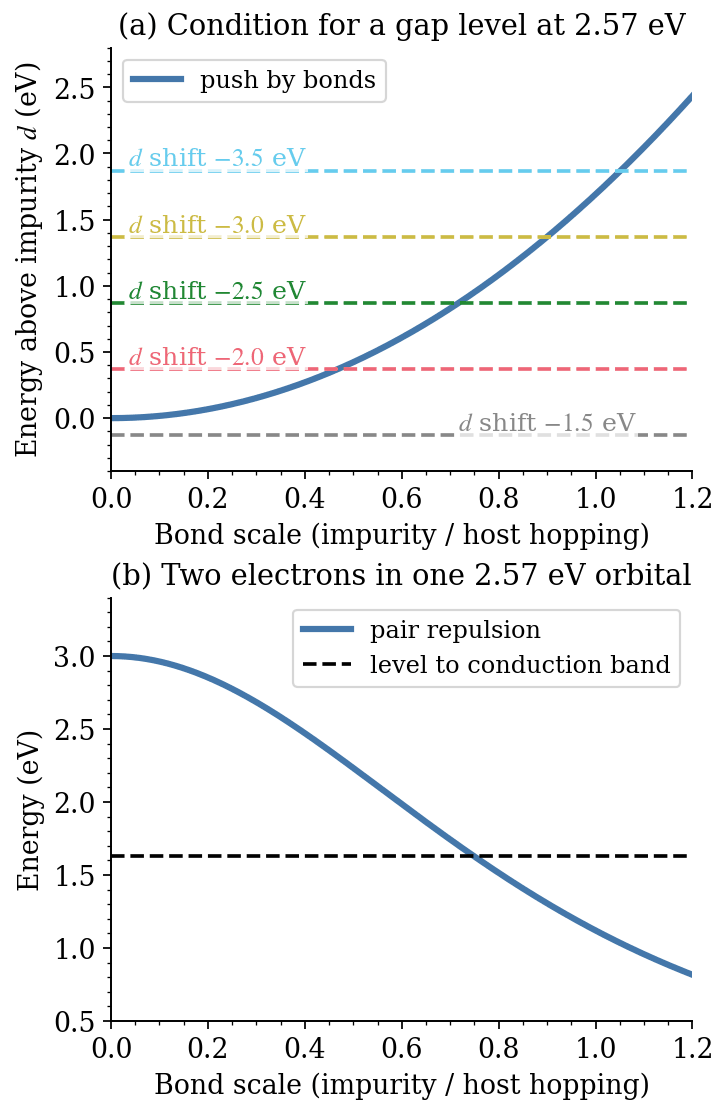

**Examiner:** You are to design a trap for two electrons. The host is a rough orbital model of SrTiO₃, with its conduction band starting at 4.20 eV. An impurity on the Ti site must give a gap level at 2.57 eV, and both electrons must sit in the same orbital of that level. You may choose how far the impurity's $d$ energy is shifted from the host's 4.20 eV, and the bond scale, but its hopping to oxygen may not exceed the host's. Which shift can you discard first?

**Student:** The grey one, $-1.5$ eV. It puts the bare $d$ energy at $4.20-1.50=2.70$ eV, already above the target. The blue curve in (a) never goes negative: mixing with the oxygen orbitals, which lie lower, pushes this level up. No bond scale on the axis can bring it down to 2.57 eV.

**Examiner:** And the other four?

**Student:** Each has one bond scale that works, where its dashed line meets the blue curve. There the push makes up exactly the distance from the impurity $d$ energy to the target.

**Examiner:** So you have four ways to make a level at the same energy. Which end of the series gives the weaker repulsion between the two electrons?

**Student:** The small shifts. A deeper $d$ energy holds the electrons more tightly on the impurity, so they should repel more.

**Examiner:** Take the crossings in (a) in order, from salmon to light blue, and carry their bond scales down to (b).

**Student:** They move to the right, and the repulsion falls. So it is the other way round: the deeper shift gives the weaker repulsion. The level is held at 2.57 eV, so a deeper $d$ orbital needs a larger push. The stronger mixing that supplies it also moves part of the state onto the surrounding crystal, mainly the oxygen neighbours.

**Examiner:** Why does the repulsion respond so strongly?

**Student:** Both electrons must be on the impurity $d$ orbital to feel its repulsion $U$. If $w$ is the fraction of the state on that orbital, the cost is $Uw^2$. At zero bond scale $w=1$, so the left end of the curve gives $U=3$ eV. At a bond scale of 0.9 I read about 1.3 eV, hence $w\approx\sqrt{1.3/3}\approx0.66$. A third of the state has left the $d$ orbital, but more than half of the repulsion has gone.

**Examiner:** Now apply the requirement for two electrons.

**Student:** If the first enters at 2.57 eV, the second enters higher by the repulsion. It stays below the conduction band only where the blue curve in (b) is under the black line. The salmon design fails clearly. The green one fails too, but narrowly: its crossing in (a) lies just to the left of the crossing in (b). Yellow and light blue pass.

**Examiner:** Choose.

**Student:** Yellow: a shift of $-3.0$ eV with a bond scale of 0.9. The second electron enters near $2.57+1.3\approx3.9$ eV, about 0.3 eV below the band. Light blue would leave more room, but its crossing lies beyond a bond scale of 1, which you ruled out.

**Examiner:** The 3 eV is only a rough value. Does your choice survive an error in it?

**Student:** The whole curve in (b) scales with $U$. For yellow, the allowed factor is $1.63/1.3\approx1.25$, so $U$ could be a quarter larger. The response of the other electrons, left out here, would weaken the repulsion and widen the margin.

**Examiner:** Could that response rescue green?

**Student:** Easily. I read about 1.7 eV at its bond scale, and $1.63/1.7\approx0.96$, so a reduction of some 4 percent would do. I would not reject green for good on this curve, but I would not build on it either.

**Examiner:** Would you now order a particular element?

**Student:** No. The shift and bond scale describe a later 3$d$ metal only in a general way. The level is also threefold, and Hund exchange, which is missing here, could favour placing the electrons in different orbitals with parallel spins. I would look for an ion near the yellow crossing, then calculate both arrangements with exchange included.